# Bulk-to-sheath voltage ratio in the drift mode

In a strongly electronegative discharge, one with $n_-\gg n_e$ in the bulk, the negative ions hold most of the negative charge there, so few electrons remain to carry the radio-frequency current through the bulk. The field that drives them produces a bulk voltage, which is compared here with the voltage across the two oscillating sheaths.

## Premises and conventions

The electrodes are the planes $x=0$ (electrode $a$) and $x=L$ (electrode $b$). All quantities depend on $x$ and $t$ alone. Current density $J$ and field $E$ are positive along $+x$, and the voltage across a region is $\int E\,dx$ taken in the direction of $+x$. The elementary charge is $e>0$.

1. The discharge is symmetric and carries the current density $J(t)=J_1\cos\omega t$.
2. Positive ions are singly charged and fill the gap with uniform, constant density $n_+$.
3. Each sheath contains positive ions and no electrons or negative ions. It ends at a sharp electron edge, where the sheath field is set to zero. The sheath thicknesses are $s_a(t)$ and $s_b(t)$, both with time average $s_0$.
4. Each sheath shrinks to zero thickness once per period.
5. Singly charged negative ions occupy the region that neither sheath reaches. This region is the bulk, of length $d$. In it the densities are uniform and constant, with
$$n_+=n_e+n_-,\qquad \alpha=\frac{n_-}{n_e},\qquad n_e=\frac{n_+}{1+\alpha}.$$
6. Between the bulk and each moving electron edge lies a quasi-neutral layer without negative ions, where $n_e=n_+$.
7. Electrons have a uniform temperature and a constant momentum-transfer collision frequency $\nu_m$.
8. The ion current is dropped throughout the gap, and the displacement current is dropped in the quasi-neutral regions. The bulk part of this premise is lifted in a later section.

The reference frequency $\omega_0$ is defined with the positive-ion density and the electron mass:
$$\omega_0^2=\frac{e^2n_+}{\varepsilon_0m_e}.$$
The electron plasma frequency of the bulk then follows from premise 5:
$$\omega_{pe}^2=\frac{e^2n_e}{\varepsilon_0m_e}=\frac{\omega_0^2}{1+\alpha}.$$

## Voltage across the two sheaths

In both sheaths Gauss's law reads $\partial E/\partial x=en_+/\varepsilon_0$. With zero field at each electron edge, integration gives
$$E_a=\frac{en_+}{\varepsilon_0}(x-s_a),\qquad 0<x<s_a,$$
$$E_b=\frac{en_+}{\varepsilon_0}(x-L+s_b),\qquad L-s_b<x<L.$$

No electrons are present in a sheath and the ion current is dropped, so the current there is $J=\varepsilon_0\,\partial E/\partial t$. Differentiating the two fields at fixed $x$ yields
$$J=-en_+\frac{ds_a}{dt}=en_+\frac{ds_b}{dt}.$$

Integration in time, with the mean thickness $s_0$ as the constant, gives
$$s_a=s_0-s_1\sin\omega t,\qquad s_b=s_0+s_1\sin\omega t,\qquad s_1=\frac{J_1}{en_+\omega}.$$

The smallest thickness of either sheath is $s_0-s_1$. Premise 4 sets it to zero, hence
$$s_1=s_0,\qquad J_1=en_+\omega s_0.$$
The greatest thickness is $2s_0$. The region reached by neither sheath therefore has the length
$$d=L-4s_0.$$

Integrating each field across its sheath gives the voltages
$$V_a=-\frac{en_+s_a^2}{2\varepsilon_0},\qquad V_b=+\frac{en_+s_b^2}{2\varepsilon_0}.$$
Their sum contains a difference of squares:
$$V_a+V_b=\frac{en_+}{2\varepsilon_0}(s_b-s_a)(s_b+s_a).$$
Here $s_b+s_a=2s_0$ and $s_b-s_a=2s_1\sin\omega t$. Substitution gives
$$V_a+V_b=\frac{2en_+s_0s_1}{\varepsilon_0}\sin\omega t=\frac{2s_0J_1}{\varepsilon_0\omega}\sin\omega t.$$

The quadratic voltages of the single sheaths thus combine into a sinusoid. Its amplitude is
$$V_{\rm sheaths}=\frac{2s_0J_1}{\varepsilon_0\omega}.$$
This equals the voltage amplitude across a vacuum capacitor of thickness $2s_0$ at the same current density.

## Drift voltage across the bulk

Let $u$ be the electron velocity along $+x$. The electron current is $J=-en_eu$. Since $J$ and $n_e$ are uniform in the bulk, so is $u$, and the convective term $u\,\partial u/\partial x$ vanishes. The pressure gradient vanishes because density and temperature are uniform. The electron momentum equation becomes
$$m_e\frac{du}{dt}=-eE-m_e\nu_mu.$$

Solving for $E$ and inserting $u=-J/(en_e)$ gives
$$E=\frac{m_e}{e^2n_e}\left(\frac{dJ}{dt}+\nu_mJ\right).$$
With $J=J_1\cos\omega t$ the bracket is $J_1(\nu_m\cos\omega t-\omega\sin\omega t)$. Define $\theta$ by
$$\cos\theta=\frac{\nu_m}{\sqrt{\omega^2+\nu_m^2}},\qquad \sin\theta=\frac{\omega}{\sqrt{\omega^2+\nu_m^2}}.$$
The addition theorem for the cosine then turns the bracket into $J_1\sqrt{\omega^2+\nu_m^2}\,\cos(\omega t+\theta)$.

The prefactor follows from the definitions of $n_e$ and $\omega_0$:
$$\frac{m_e}{e^2n_e}=\frac{(1+\alpha)m_e}{e^2n_+}=\frac{1+\alpha}{\varepsilon_0\omega_0^2}.$$
The drift field is therefore $E=E_1\cos(\omega t+\theta)$ with
$$E_1=\frac{(1+\alpha)\sqrt{\omega^2+\nu_m^2}}{\varepsilon_0\omega_0^2}\,J_1.$$

At fixed $n_+$, $J_1$, $\omega$ and $\nu_m$, electron depletion raises the drift field in proportion to $1+\alpha$. Since the field is uniform, the bulk voltage amplitude is $V_{\rm bulk}=E_1d$.

## The ratio

Dividing the two amplitudes cancels $J_1$ and $\varepsilon_0$:
$$\boxed{\frac{V_{\rm bulk}}{V_{\rm sheaths}}=\frac{(1+\alpha)\,\omega\sqrt{\omega^2+\nu_m^2}}{\omega_0^2}\,\frac{d}{2s_0}}$$

This is a ratio of amplitudes. The sheath voltage varies as $\sin\omega t=\cos(\omega t-\pi/2)$, so the bulk voltage leads it by $\pi/2+\theta$. Writing $\rho$ for the boxed ratio, the bulk and sheath voltages in series have the amplitude
$$V_{\rm sum}=V_{\rm sheaths}\sqrt{1+\rho^2-2\rho\sin\theta},$$
because $\cos(\pi/2+\theta)=-\sin\theta$.

## Displacement current as a measure of the ratio

The drift field implies a displacement current in the bulk with amplitude $\varepsilon_0\omega E_1$. Relative to the electron current it is
$$\delta=\frac{\varepsilon_0\omega E_1}{J_1}=\frac{(1+\alpha)\,\omega\sqrt{\omega^2+\nu_m^2}}{\omega_0^2},$$
and the ratio takes the form
$$\rho=\delta\,\frac{d}{2s_0}.$$

Dropping the displacement current in the bulk requires $\delta\ll1$. The bulk voltage exceeds the sheath voltage when $\delta>2s_0/d$. Both conditions can hold together if the sheaths are thin compared with the bulk.

The same quantities give the size of two further terms. In the quasi-neutral layers $n_e=n_+$, so the drift field has the amplitude $E_1/(1+\alpha)$. The combined thickness of the layers is $4s_0-s_a-s_b=2s_0$ at every instant. Their drift voltage relative to that of the bulk is
$$\frac{2s_0}{(1+\alpha)d}.$$
The layer field also measures the field set to zero at the electron edge. Compared with the sheath field scale $en_+s_0/\varepsilon_0=J_1/(\varepsilon_0\omega)$, it is $\delta/(1+\alpha)$.

## Bulk ion and displacement currents restored

Let $J$ now be the total current in the bulk, with the sheath premises unchanged. Fields and currents are written as real parts of complex amplitudes times $e^{i\omega t}$. The electron momentum equation gives the conductivity
$$\sigma_e=\frac{e^2n_e}{m_e(\nu_m+i\omega)}.$$

Let both ion species have the mass $M$ and the collision frequency $\nu_i$. The same momentum balance applies to each, and the sign of the charge enters the current squared. Since $n_++n_-=(1+2\alpha)n_e$, the ion conductivity is
$$\sigma_i=\frac{(1+2\alpha)e^2n_e}{M(\nu_i+i\omega)}.$$

The total current is $(\sigma_e+\sigma_i+i\omega\varepsilon_0)E$. At given total current the field is thus divided by $1+r$ relative to the case of electron current alone, where
$$r=\frac{\sigma_i+i\omega\varepsilon_0}{\sigma_e}=(1+2\alpha)\frac{m_e}{M}\,\frac{\nu_m+i\omega}{\nu_i+i\omega}+\frac{i\omega(\nu_m+i\omega)}{\omega_{pe}^2}.$$
The voltage ratio with these currents included is
$$\rho_r=\frac{\rho}{|1+r|}.$$

## Illustration: an NF$_3$ discharge model

Take NF$_3$ at 2 MHz and 500 mTorr in a gap of 2 cm. The plasma parameters below are assumed, so the results belong to this model discharge.

| Assumed parameter | Value |
|---|---|
| gas temperature $T_g$ | 300 K |
| electron momentum-transfer rate coefficient $k_m$ | 10⁻⁷ cm$^3$/s |
| positive-ion density $n_+$ | 2 × 10⁹ cm$^{-3}$ |
| electronegativity $\alpha$ | 30 |
| mean sheath thickness $s_0$ | 0.7 mm |
| common ion mass $M$ | 19 amu |
| ion collision frequency $\nu_i$ | 1.5 × 10⁷ s$^{-1}$ |

The ideal-gas law gives the gas density $N=p/(k_BT_g)=$ 1.61 × 10¹⁶ cm$^{-3}$, and hence $\nu_m=k_mN=$ 1.61 × 10⁹ s$^{-1}$. The angular frequency is $\omega=$ 1.26 × 10⁷ s$^{-1}$, and the reference frequency follows from $\omega_0^2=$ 6.37 × 10¹⁸ s$^{-2}$. The bulk length is $d=L-4s_0=$ 17.2 mm.

The relative displacement current in the bulk is $\delta=$ 0.0985, while $2s_0/d=$ 0.0814. The boxed formula gives
$$\frac{V_{\rm bulk}}{V_{\rm sheaths}}=\delta\,\frac{d}{2s_0},$$
with the value **1.21**. The bulk voltage exceeds the sheath voltage in this model.

The absolute amplitudes follow from $J_1=en_+\omega s_0=$ 2.82 A/m$^2$. They are $V_{\rm sheaths}=$ 35.5 V and $V_{\rm bulk}=$ 42.9 V, with a drift field of $E_1=$ 25.0 V/cm. In series the two voltages have the amplitude $V_{\rm sum}=$ 55.5 V, which is less than the sum of their amplitudes because of the phase difference.

The quasi-neutral layers carry a drift voltage of 0.00263 times the bulk voltage, and the field set to zero at the electron edge is 0.00318 times the sheath field scale. With the ion and displacement currents restored in the bulk, $|1+r|=$ 1.11 and the voltage ratio becomes $\rho_r=$ 1.09. The bulk voltage remains the larger one.

The bulk voltage overtakes the sheath voltage at $\alpha=$ 24.6 when the bulk carries electron current alone, and at a somewhat larger $\alpha$ when the ion and displacement currents are restored. The curves show $\rho$ and $\rho_r$ against the electronegativity, with $n_+=$ 2 × 10⁹ cm$^{-3}$, $s_0=$ 0.7 mm and all other parameters of the model discharge held fixed. They separate as $\alpha$ grows, so the restored currents matter most in the strongly depleted bulk.

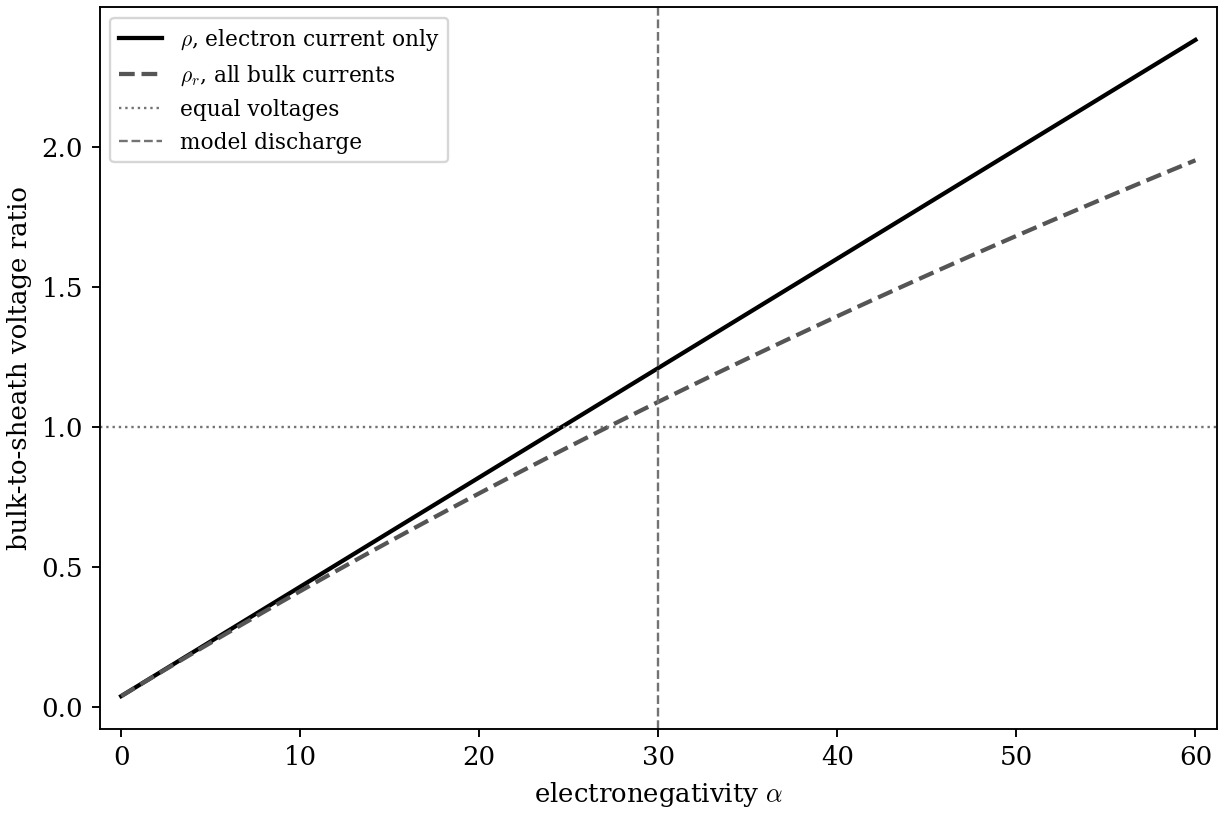

